Groove breakthrough time of a seed film by surface diffusion

1. Statement

A seed film of thickness h lies on a flat, rigid substrate. A plane grain boundary crosses the film at x = 0, perpendicular to the substrate. The height y(x, t) of the free surface is counted upward from its original level, so that y = 0 at t = 0. The premises are those of the small-slope Mullins model:

(a) The surface energy γ is isotropic, the boundary of energy γ_b stays in place, and the film is free of stress.
(b) Matter moves by diffusion along the free surface, with diffusivity D_s and with ν mobile atoms per unit area, each of volume Ω. Nothing evaporates, and nothing flows through the bulk, along the boundary or along the substrate.
(c) The temperature T and all these parameters are constant.
(d) At the groove root the surface is inclined by the angle β that balances the tensions, 2γ sin β = γ_b. The root slope is m = tan β.
(e) Slopes are small, so the equation of motion is kept to first order in y.
(f) The boundary is isolated: y and its derivatives vanish far from it. Section 7 replaces this premise by a periodic array of boundaries.

Groove law. With k_B the Boltzmann constant, define

B = D_s γ Ω² ν/(k_B T),   ℓ = (Bt)^(1/4).   (1)

The root lies below the original surface by

δ = c₀ m ℓ,   c₀ = (2/π) Γ(3/4) = 0.7801.   (2)

The film is pierced when the root reaches the substrate, at the breakthrough time

t_b = [h/(c₀ m)]⁴/B.   (3)

A ridge forms on each side of the groove. The distance w between the two crests and the height d of a crest above the root are

w = c_w ℓ,   d = c_d m ℓ,   c_w = 4.600,   c_d = 0.974.   (4)

Inversion. Let w and d be read at N times before breakthrough, with a relative scatter that is the same for all widths and the same for all heights. Let t_g, w_g and d_g be the geometric means of the times, widths and heights. The least-squares estimates in the logarithms are

B = (w_g/c_w)⁴/t_g,   m = c_w d_g/(c_d w_g),   t_b = t_g [c_d h/(c₀ d_g)]⁴.   (5)

Errors. Let ln w_g, ln d_g and ln h have independent errors with standard deviations σ_w, σ_d and σ_h, and let the times be free of error. Then

σ(ln B) = 4σ_w,   σ(ln m) = √(σ_w² + σ_d²),   σ(ln t_b) = 4√(σ_d² + σ_h²).   (6)

The error of the widths enters both B and m, but it cancels from the breakthrough time.

2. The problem

A model copper seed, 5 nm thick and uncapped, is annealed at 200 °C. Its grain boundaries are parallel and 500 nm apart. The profile across a boundary is read at N = 5 times. The readings below are made for this exercise and rounded as data are, so what is inferred from them belongs to the model film.

t (s)   w (nm)   d (nm)
30   55   2.2
60   62   2.8
120   76   3.1
240   87   3.9
480   109   4.4

All errors are taken as independent and normally distributed in the natural logarithm of the quantity. A standard deviation of a logarithm is quoted in percent, since to first order it is the relative error. Each width scatters by s_w = 3 % and each height by s_d = 4 %, rounding included. The lateral scale has a calibration error e_x = 2 %, common to all widths, and the vertical scale has a calibration error e_z = 2 %, common to all heights. The thickness comes from a separate reading with σ_h = 3 %.

Wanted are B, m, the energy ratio γ_b/γ and the breakthrough time, each with its error, together with a test of whether the readings follow the groove law. Sections 3 to 5 prove the statements, and Section 6 applies them.

3. Proof of the groove law

Equation of motion. By the Gibbs–Thomson relation, an atom on a curved surface has a chemical potential that exceeds the value on a flat surface by γΩ times the curvature, counted positive on a crest. For small slopes this excess is

μ = −γΩ ∂²y/∂x².

The Nernst–Einstein relation gives the number of atoms that cross a unit length of the surface per unit time,

J = −[νD_s/(k_B T)] ∂μ/∂x = [νD_s γΩ/(k_B T)] ∂³y/∂x³.

Conservation of atoms requires ∂y/∂t = −Ω ∂J/∂x, and therefore

∂y/∂t = −B ∂⁴y/∂x⁴,   (7)

with B as in (1). The profile is even in x, so it suffices to solve (7) for x > 0. Premise (d) fixes the slope at the root. The fluxes on the two sides of the root are mirror images and the boundary takes up no matter, so both vanish there. The conditions at x = 0 are thus

∂y/∂x = m,   ∂³y/∂x³ = 0.   (8)

Solution. Introduce the cosine transform Y(k, t) = ∫₀^∞ y cos(kx) dx. Four integrations by parts, with (8) and premise (f), give

∫₀^∞ (∂⁴y/∂x⁴) cos(kx) dx = mk² + k⁴Y.

Equation (7) becomes ∂Y/∂t = −Bk⁴Y − Bmk². The solution that starts from Y = 0 is

Y = −(m/k²) [1 − exp(−Bk⁴t)].

It tends to zero as k → 0, so the volume missing below the original level equals the volume heaped above it. The inverse transform is y = (2/π) ∫₀^∞ Y cos(kx) dk. With q = kℓ and u = x/ℓ it reads

y = mℓ Z(u),   Z(u) = −(2/π) ∫₀^∞ [1 − exp(−q⁴)] cos(qu) dq/q².   (9)

The profile keeps its shape, and both its width and its depth grow as t^(1/4).

Root depth. The substitution v = q⁴ gives, for j > −1,

∫₀^∞ q^j exp(−q⁴) dq = (1/4) Γ((j + 1)/4).   (10)

At u = 0 one integration by parts turns (9) into

−Z(0) = (2/π) ∫₀^∞ 4q² exp(−q⁴) dq = (2/π) Γ(3/4) = c₀,

which proves (2). The factor that multiplies the cosine in (9) is positive under the integral, so Z(u) > Z(0) for every u > 0. The root is therefore the lowest point of the surface and the first to touch the substrate. Until that moment the thickness enters neither (7) nor (8). Setting δ = h in (2) and solving for t proves (3).

Ridges. In (9) write

[1 − exp(−q⁴)] cos(qu) = [1 − exp(−q⁴)] − [1 − cos(qu)] + exp(−q⁴) [1 − cos(qu)].

The first term gives −c₀. The second gives u, because ∫₀^∞ [1 − cos(qu)] dq/q² = πu/2 for u ≥ 0. Hence

Z(u) = −c₀ + u − (2/π) ∫₀^∞ exp(−q⁴) [1 − cos(qu)] dq/q².   (11)

Expand the cosine and integrate term by term with (10). Since Γ(−1/4) = −4Γ(3/4), the constant −c₀ becomes the term n = 0 of the series

Z(u) = u + [1/(2π)] Σ (−1)ⁿ Γ((2n − 1)/4) u²ⁿ/(2n)!,   n = 0, 1, 2, …   (12)

Apart from the term u the series is even. Thus Z′(0) = 1 and Z‴(0) = 0, as (8) demands.

Numerical solution of Z′(u) = 0 with (12) gives u₁ = 2.300, where Z(u₁) = 0.194. To see that this is the first maximum, differentiate (11) twice and use cos(qu) ≥ 1 − q²u²/2:

Z″(u) ≤ −[1/(2π)] [Γ(1/4) − (u²/2) Γ(3/4)].

The right side is negative up to u = 2.43, which exceeds u₁, so the slope falls steadily from the root to this zero. The crests stand at x = ±u₁ℓ. Consequently c_w = 2u₁ and c_d = c₀ + Z(u₁), which proves (4).

The height d is counted from the crest, whereas δ is counted from the original surface, and δ = (c₀/c_d) d = 0.801 d. The height d therefore equals h already at the fraction (c₀/c_d)⁴ = 0.41 of the breakthrough time.

4. Proof of the inversion

Put ξ_i = ln(t_i/t_g) for i = 1, …, N. By the definition of the geometric mean, Σξ_i = 0. With all lengths expressed in one unit, the logarithms of (4) are

ln w = a + ξ/4,   a = ln[c_w (Bt_g)^(1/4)],
ln d = b + ξ/4,   b = ln[c_d m (Bt_g)^(1/4)].

The pair (a, b) corresponds one to one to the pair of positive parameters (B, m), so it may be fitted in their place. The sum to be minimised is

χ² = Σ (ln w_i − a − ξ_i/4)²/s_w² + Σ (ln d_i − b − ξ_i/4)²/s_d².   (13)

Setting its derivatives with respect to a and b to zero, and using Σξ_i = 0, gives a = ln w_g and b = ln d_g. The first of these is the formula for B in (5), and the difference b − a gives the formula for m. Inserting both in (3) yields

t_b = h⁴ [c_d w_g/(c₀ c_w d_g)]⁴ t_g (c_w/w_g)⁴ = t_g [c_d h/(c₀ d_g)]⁴,

which completes (5). The heights determine the product m⁴B, and this product is what (3) contains. The widths serve to separate B from m.

Two tests of the model follow from the same fit. First, a calibration error shifts all logarithms of a series equally and is absorbed in a or b, leaving the residuals unchanged. If the model holds, the minimum of (13) therefore has the χ² distribution with 2N − 2 degrees of freedom, whose mean is 2N − 2 and whose standard deviation is √(4N − 4).

Second, the exponent 1/4 may be replaced by a free exponent for each series. Minimising with respect to it gives, for the widths,

p_w = Σ ξ_i ln(w_i/w_g)/Σξ_i²,   σ(p_w) = s_w/√(Σξ_i²).   (14)

The error follows because p_w is a linear combination of the ln w_i with coefficients ξ_i/Σξ_j². These coefficients add up to zero, so the calibration error drops out. The same formulas with d_i and s_d give the exponent p_d of the heights.

5. Proof of the error formulas

The logarithm of a geometric mean is the arithmetic mean of the logarithms. Averaging divides the variance of the independent scatter by N and leaves a common error as it is:

σ_w² = s_w²/N + e_x²,   σ_d² = s_d²/N + e_z².   (15)

Let Δ denote the deviation of an estimate from the true value. The formulas (5) are products of powers, so their logarithms are linear in those of the data, and no expansion in small errors is needed:

Δ ln B = 4 Δ ln w_g,
Δ ln m = Δ ln d_g − Δ ln w_g,
Δ ln t_b = 4 Δ ln h − 4 Δ ln d_g.

Adding the variances of the independent terms in each line proves (6). The first two lines share the width error with opposite signs. The covariance and the correlation coefficient of the two parameters are

cov(ln B, ln m) = −4σ_w²,   ρ = −σ_w/√(σ_w² + σ_d²).   (16)

Widths that are read too large make B too large and m too small, in such a way that m⁴B is unchanged.

The covariance is needed when t_b is computed from the fitted parameters through (3). In that case Δ ln t_b = 4 Δ ln h − 4 Δ ln m − Δ ln B, and

σ²(ln t_b) = 16σ_h² + 16σ²(ln m) + σ²(ln B) + 8 cov(ln B, ln m)
= 16σ_h² + 16(σ_w² + σ_d²) + 16σ_w² − 32σ_w²
= 16(σ_h² + σ_d²),

in agreement with (6). Treating B and m as independent would omit the term −32σ_w² and give the overestimate

4√(σ_h² + σ_d² + 2σ_w²).   (17)

Premise (d) converts the slope into the energy ratio. Differentiating its logarithm with respect to ln m gives the error to first order:

γ_b/γ = 2m/√(1 + m²),   σ(ln(γ_b/γ)) = σ(ln m)/(1 + m²).   (18)

6. Solution of the problem

Parameters. The geometric means of the readings are t_g = 120 s, w_g = 75.5 nm and d_g = 3.18 nm. Equation (15) gives σ_w = 2.4 % and σ_d = 2.7 %. From (5), (6) and (18), with one standard deviation each,

B = 606 nm⁴/s, with an error of 9.6 %,
m = 0.199, with an error of 3.6 %,
γ_b/γ = 0.391, with an error of 3.5 %.

By (16) the correlation coefficient of ln B and ln m is ρ = −0.67. The root angle is β = 11.3°.

Tests. The minimum of (13) is χ² = 6.1, within one standard deviation, 4, of the mean 8. The free exponents from (14) are p_w = 0.246 ± 0.014 and p_d = 0.248 ± 0.018. Each lies within one standard deviation of 1/4. At the last reading the fitted root depth is δ = 3.61 nm, less than the thickness, so all readings precede breakthrough, as the inversion requires.

Breakthrough. The last formula of (5) gives

t_b = 29.5 min,   σ(ln t_b) = 16 %.

Since the error is normal in the logarithm, the interval of one standard deviation is t_b exp(±σ(ln t_b)), which runs from 25.1 to 34.7 min. At breakthrough ℓ = 32.2 nm, and the crests are 148 nm apart.

Error budget. The thickness contributes 56 % of the variance of ln t_b, the vertical calibration 25 % and the scatter of the heights 20 %. The thickness is thus the largest source of error. Further readings reduce the last contribution and leave the other two, so as N grows without bound the error falls to 4√(σ_h² + e_z²) = 14 %. Omitting the covariance, as in (17), would have given 21 %.

A shift of the clock. Suppose that the groove had grown under the same conditions for a time τ before the clock was started. Each t_i must then be replaced by t_i + τ, which multiplies t_g by

f = [Π (1 + τ/t_i)]^(1/N).

By (5), m is unchanged, B is divided by f, and the breakthrough time counted from the start of growth is multiplied by f. An assumed shift of τ = 5 s gives f = 1.06. This bias is separate from the error budget above, in which the times are free of error.

Diffusivity. The profile depends on D_s, Ω and ν through B alone, and on γ through B and γ_b/γ, so the readings cannot fix these quantities separately. Take for the model film the assumed values γ = 1.5 J/m², Ω = 0.012 nm³ and ν = 18 nm⁻². At T = 473.15 K, equation (1) then gives

D_s = B k_B T/(γΩ²ν) = 1.0 × 10⁻¹⁵ m²/s.

With T and the assumed values held fixed, this model diffusivity has the same relative error as B. The breakthrough time (5) uses none of the assumed values.

Thickness for a given anneal. A film survives an anneal of duration t_a at the same temperature if it is thicker than the root depth reached in that time. By (2) and (5) this depth is

h_min = (c₀/c_d) d_g (t_a/t_g)^(1/4).

Its logarithm has the standard deviation σ_d, without the factor 4 that enters the time. For t_a = 60 min the result is h_min = 5.97 nm with an error of 2.7 %, which exceeds the thickness of the given seed.

7. Neighbouring boundaries

Statement. Let premises (a) to (e) hold for parallel boundaries a distance L apart. The film is pierced in a finite time if and only if

L > L_c = 6h/m.   (19)

Proof. On 0 < x < L the slope is m at the left end and −m at the right end, and the third derivative vanishes at both. The profile is symmetric about L/2 and has zero mean, because no matter leaves the grain. It is therefore a sum of terms A_n cos(k_n x) with k_n = 2πn/L and n = 1, 2, … Integrating by parts as in Section 3, now with a contribution from each end, gives

dA_n/dt = −Bk_n⁴A_n − 4Bmk_n²/L.

With A_n = 0 at t = 0 and the abbreviation z = 2πℓ/L, the profile is

y = −(mL/π²) Σ [1 − exp(−n⁴z⁴)] cos(2πnx/L)/n².   (20)

Its lowest points are the roots. Since Σ1/n² = π²/6, their depth is

δ_L = mL [1/6 − (1/π²) Σ exp(−n⁴z⁴)/n²].   (21)

This depth rises steadily with time toward mL/6 without reaching it, while the profile tends to the parabola y = mx(1 − x/L) − mL/6. The depth attains h at a finite time precisely when mL/6 > h, which proves (19).

Application. The inferred slope gives L_c = 151 nm. Its logarithm has the standard deviation √(σ_h² + σ_w² + σ_d²) = 4.7 %. The width error does enter here, because (19) contains m without B.

For L > L_c, solve δ_L = h for z with (21); the breakthrough time is then [zL/(2π)]⁴/B. With the inferred parameters it is 25.5 min for L = 200 nm and 30.1 min for L = 300 nm. The first is shorter than the time for an isolated boundary and the second is longer, so neighbours can shift the breakthrough in either direction. As L decreases toward L_c, the required z and the time grow without bound.

The breakthrough time from (21) is plotted against the spacing L for h = 5 nm and the inferred B and m, with the critical spacing L_c = 151 nm marked by the vertical line. The curve starts just above L_c, falls steeply to a minimum below the isolated-boundary value of 29.5 min, and then overshoots this value slightly before settling on it at wide spacings. To the left of the vertical line the film is never pierced.

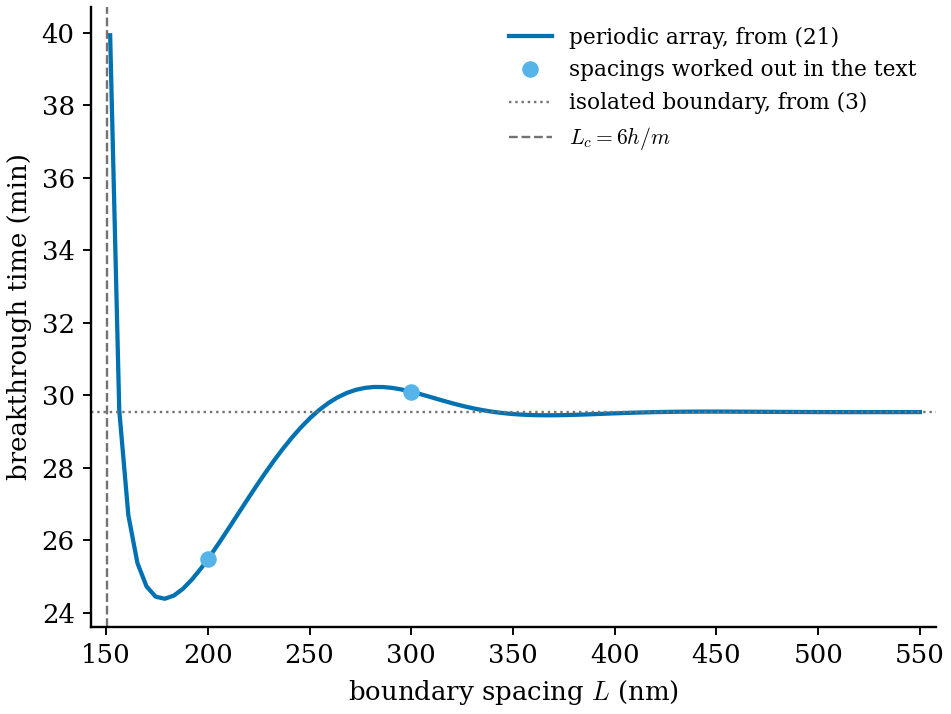

For the spacing of the problem, L = 500 nm, the crest distance and the crest height calculated from (20) at the last reading agree with (4) to better than one part in a thousand. The breakthrough time from (21) agrees with (3) to the same precision. The use of premise (f) in the inversion is thus consistent with the inferred parameters, and the model seed is pierced after 29.5 min at 200 °C, with an error of 16 %.